## Thermal emittance of a uniformly filled round aperture

A beam extracted from an ion source inherits the random transverse motion of the ions in the source. This section derives the corresponding normalised rms emittance in one transverse plane,

$$
\varepsilon_{n}=\frac{a}{2}\sqrt{\frac{k_BT_i}{Mc^2}},
$$

for ions of mass $M$ and transverse temperature $T_i$ that leave a round aperture of radius $a$. It then shows that, for ions with a common axial velocity, uniform accelerating gaps and thin linear lenses without coupling between the transverse planes leave this value unchanged.

### Premises and conventions

The aperture lies in the plane $z=0$ and is centred on the beam axis $z$. The transverse coordinates are $x$ and $y$, with $r^2=x^2+y^2$. The premises are as follows.

1. **Uniform filling.** The ion density in the aperture plane is a constant $n_0$ for $r\le a$ and zero for $r>a$.
2. **Thermal transverse motion.** At every point of the aperture, $v_x$ and $v_y$ are independent and follow the one-dimensional Maxwell distribution
$$
h(v)=\sqrt{\frac{M}{2\pi k_BT_i}}\;\exp\!\left(-\frac{Mv^2}{2k_BT_i}\right),\qquad \int_{-\infty}^{\infty}h(v)\,dv=1 .
$$
3. **Independent axial motion.** The axial velocity has a normalised distribution $g(v_z)$, which vanishes for $v_z\le 0$, has a finite mean, and depends neither on position nor on $v_x$ and $v_y$.
4. **Newtonian motion.** The momenta are $p_x=Mv_x$ and $p_z=Mv_z$.

Together, the first three premises give the phase-space density in the aperture:

$$
f(x,y,v_x,v_y,v_z)=n_0\,h(v_x)\,h(v_y)\,g(v_z)\quad\text{for } r\le a,
$$

and $f=0$ for $r>a$.

The normalised rms emittance in the $x$ plane is defined by

$$
\varepsilon_n=\frac{1}{Mc}\sqrt{\langle x^2\rangle\langle p_x^2\rangle-\langle x\,p_x\rangle^2}\,,
$$

for a beam with $\langle x\rangle=\langle p_x\rangle=0$. This convention contains neither a factor 4 nor a factor $\pi$. The emittance has the dimension of a length. It may be quoted in mm mrad, and one mm mrad equals one micrometre when the radian is counted as 1.

### Step 1: the average over the beam

The beam consists of the ions that cross the aperture plane. The average $\langle\cdot\rangle$ must therefore be weighted by the flux through the plane, and not by the density in front of it. In a time $dt$, the number of ions that cross an area element $dx\,dy$ with velocities in $d^3v$ is

$$
dN=f\,v_z\,dx\,dy\,dv_x\,dv_y\,dv_z\,dt .
$$

Integration over $v_z$ produces the factor

$$
\bar v_z=\int_0^\infty v_z\,g(v_z)\,dv_z ,
$$

which is the same for all $x,y,v_x,v_y$ by premise 3. It cancels when the distribution is normalised. Since the aperture has area $\pi a^2$, the normalised distribution of the crossing ions is

$$
\rho(x,y,v_x,v_y)=\frac{1}{\pi a^2}\,h(v_x)\,h(v_y)\quad\text{for } r\le a .
$$

Flux weighting thus leaves the transverse distribution Maxwellian, whatever the form of $g$.

The disc is symmetric under $x\to-x$, and $h$ is an even function. Hence $\langle x\rangle=0$ and $\langle p_x\rangle=0$, as the definition of the emittance requires.

### Step 2: the position moment

In polar coordinates $x=r\cos\theta$ and $dx\,dy=r\,dr\,d\theta$. The velocity integrals each give 1, so

$$
\langle x^2\rangle=\frac{1}{\pi a^2}\int_0^a r^3\,dr\int_0^{2\pi}\cos^2\theta\,d\theta
=\frac{1}{\pi a^2}\cdot\frac{a^4}{4}\cdot\pi=\frac{a^2}{4}.
$$

The same value follows from the density projected onto the $x$ axis. At fixed $x$ the chord of the disc has length $2\sqrt{a^2-x^2}$, so the projected density is

$$
\rho_x(x)=\frac{2\sqrt{a^2-x^2}}{\pi a^2},\qquad |x|\le a .
$$

With $x=a\sin\varphi$,

$$
\langle x^2\rangle=\frac{2a^2}{\pi}\int_{-\pi/2}^{\pi/2}\sin^2\varphi\,\cos^2\varphi\,d\varphi
=\frac{2a^2}{\pi}\cdot\frac{\pi}{8}=\frac{a^2}{4}.
$$

The rms half-width in one plane is therefore $a/2$. This is the origin of the factor $\tfrac{1}{2}$ in the result.

### Step 3: the momentum moment

Differentiation of the Maxwell distribution gives

$$
\frac{dh}{dv}=-\frac{Mv}{k_BT_i}\,h(v),
\qquad\text{hence}\qquad
v^2h(v)=-\frac{k_BT_i}{M}\,v\,\frac{dh}{dv}.
$$

Integration by parts then yields

$$
\langle v_x^2\rangle
=-\frac{k_BT_i}{M}\Big[v\,h(v)\Big]_{-\infty}^{\infty}
+\frac{k_BT_i}{M}\int_{-\infty}^{\infty}h(v)\,dv
=\frac{k_BT_i}{M}.
$$

The boundary term vanishes because the Gaussian falls faster than $1/|v|$. With $p_x=Mv_x$,

$$
\langle p_x^2\rangle=M^2\langle v_x^2\rangle=Mk_BT_i .
$$

The mean kinetic energy is $k_BT_i/2$ in the $x$ direction, and $k_BT_i$ in the two transverse directions together.

### Step 4: the correlation and the result

The distribution $\rho$ is a product of a function of position and a function of velocity. The mixed moment therefore factorises:

$$
\langle x\,p_x\rangle=\langle x\rangle\langle p_x\rangle=0 .
$$

Insertion of the three moments into the definition gives

$$
\varepsilon_n=\frac{1}{Mc}\sqrt{\frac{a^2}{4}\,Mk_BT_i}
=\frac{a}{2}\sqrt{\frac{k_BT_i}{Mc^2}} .
$$

This is the stated result. In the convention that quotes four times the rms emittance, the same beam has the value $4\varepsilon_n=2a\sqrt{k_BT_i/(Mc^2)}$.

### Step 5: acceleration and linear focusing

Let the ions now enter a gap with a uniform axial electric field. For this step, premise 3 is narrowed: all ions enter with the same axial velocity. They then have the same axial motion, the same transit time $\tau$ and the same final axial momentum $p_z$. Interactions between the ions are left out of the model.

The field has no transverse component, so $p_x$ is conserved, and $x$ grows at the constant rate $p_x/M$. The coordinates at the exit are

$$
x_1=x+\frac{\tau}{M}\,p_x,\qquad p_{x1}=p_x .
$$

With the moments found above, and with $\langle x\,p_x\rangle=0$ at the aperture,

$$
\langle x_1^2\rangle=\frac{a^2}{4}+\frac{k_BT_i\,\tau^2}{M},\qquad
\langle x_1p_{x1}\rangle=k_BT_i\,\tau,\qquad
\langle p_{x1}^2\rangle=Mk_BT_i .
$$

The beam has become wider, and position and momentum are now correlated. In the emittance the two changes cancel:

$$
\left(\frac{a^2}{4}+\frac{k_BT_i\,\tau^2}{M}\right)Mk_BT_i-(k_BT_i\,\tau)^2=\frac{a^2}{4}\,Mk_BT_i .
$$

The cancellation is an instance of a general property. Collect the second moments in the matrix

$$
\Sigma=\begin{pmatrix}\langle x^2\rangle&\langle xp_x\rangle\\ \langle xp_x\rangle&\langle p_x^2\rangle\end{pmatrix},
\qquad \varepsilon_n=\frac{\sqrt{\det\Sigma}}{Mc}.
$$

A linear map $R$ of the pair $(x,p_x)$, common to all ions, changes $\Sigma$ into $R\,\Sigma R^{T}$. Its determinant becomes $(\det R)^2\det\Sigma$. The gap and a thin linear lens of strength $\lambda$, which changes $p_x$ by $-\lambda x$ independently of $y$ and $p_y$, are described by

$$
R_{\text{gap}}=\begin{pmatrix}1&\tau/M\\0&1\end{pmatrix},\qquad
R_{\text{lens}}=\begin{pmatrix}1&0\\-\lambda&1\end{pmatrix}.
$$

Both have determinant 1, and so has any product of them. Any sequence of such gaps and lenses therefore preserves $\varepsilon_n$. The lens map also covers ions that leave the aperture with an ordered convergence proportional to $x$, superposed on the thermal motion: this convergence does not change the emittance.

The plot below shows the two terms under the root of the emittance, and their difference, after a single accelerating gap as functions of the transit time, at fixed $a$, $M$ and $T_i$. The product of the mean squares and the squared correlation both grow with $\tau$, but their separation stays constant, and with it $\varepsilon_n$.

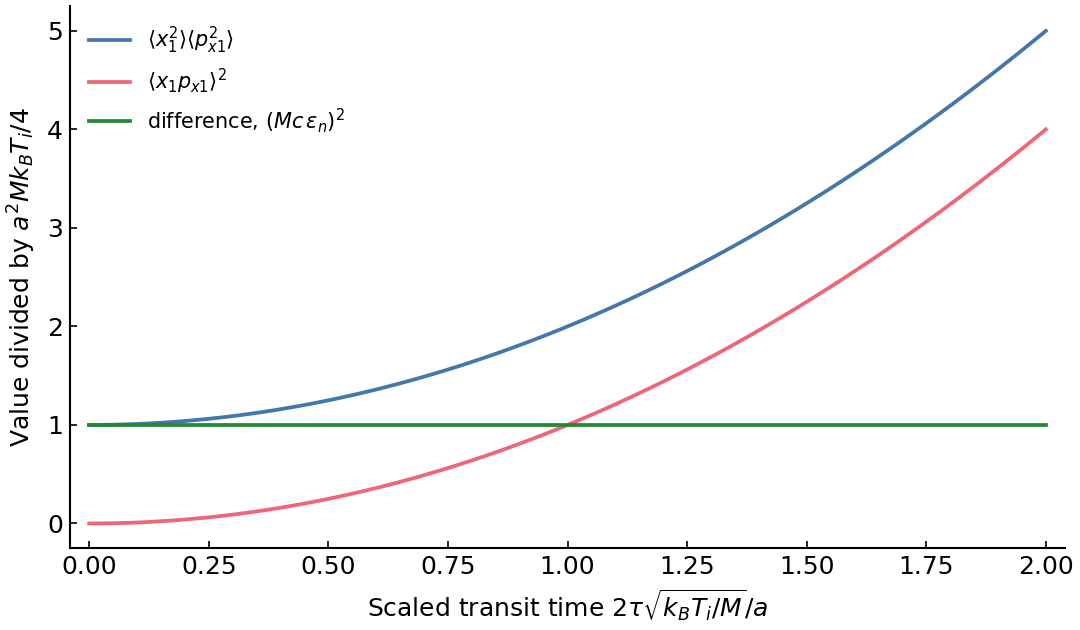

### Step 6: the emittance in position and angle

The slope of a trajectory is $x'=p_x/p_z$. With a common $p_z$, the geometric rms emittance is

$$
\varepsilon=\sqrt{\langle x^2\rangle\langle x'^2\rangle-\langle xx'\rangle^2}=\frac{Mc}{p_z}\,\varepsilon_n .
$$

For a final axial kinetic energy $E_k$, Newtonian motion gives $p_z=\sqrt{2ME_k}$. Therefore

$$
\varepsilon=\frac{Mc}{\sqrt{2ME_k}}\cdot\frac{a}{2}\sqrt{\frac{k_BT_i}{Mc^2}}
=\frac{a}{2}\sqrt{\frac{k_BT_i}{2E_k}} .
$$

The ion mass cancels. At equal $a$, $T_i$ and $E_k$, ions of different mass have the same geometric emittance, while their normalised emittances scale as $M^{-1/2}$. Acceleration reduces $\varepsilon$ as $E_k^{-1/2}$ and leaves $\varepsilon_n$ unchanged.

### Step 7: beam current at given emittance

Let $q$ be the ion charge. The current density $J=qn_0\bar v_z$ is uniform over the aperture, and the current is $I=\pi a^2J$. Division by the square of the emittance gives

$$
\frac{I}{\varepsilon_n^2}=\frac{\pi a^2J}{a^2k_BT_i/(4Mc^2)}=\frac{4\pi J\,Mc^2}{k_BT_i}.
$$

The radius cancels. At fixed $J$ and $T_i$, a larger aperture raises the current as $a^2$ and the emittance as $a$, so the ratio $I/\varepsilon_n^2$ stays the same. Within this model, that ratio rises through a higher current density, a lower transverse temperature or a larger ion mass.

### Numerical illustration: P⁺ from a round aperture

Consider P⁺ ions of mass 30.973 amu with $k_BT_i=$ 1 eV, leaving a uniformly filled aperture of radius 2.5 mm. The rms half-width is 1.25 mm, and the rms transverse velocity is $\sqrt{k_BT_i/M}=$ 1760 m/s. The normalised rms emittance in one plane is

$\varepsilon_n=$ 0.00736 mm mrad.

For an assumed final axial kinetic energy of 40 keV, the factor $\sqrt{k_BT_i/(2E_k)}$ corresponds to an rms angle of 3.54 mrad. Multiplication by $a/2$ gives the geometric rms emittance of the model beam,

$\varepsilon=$ 4.42 mm mrad.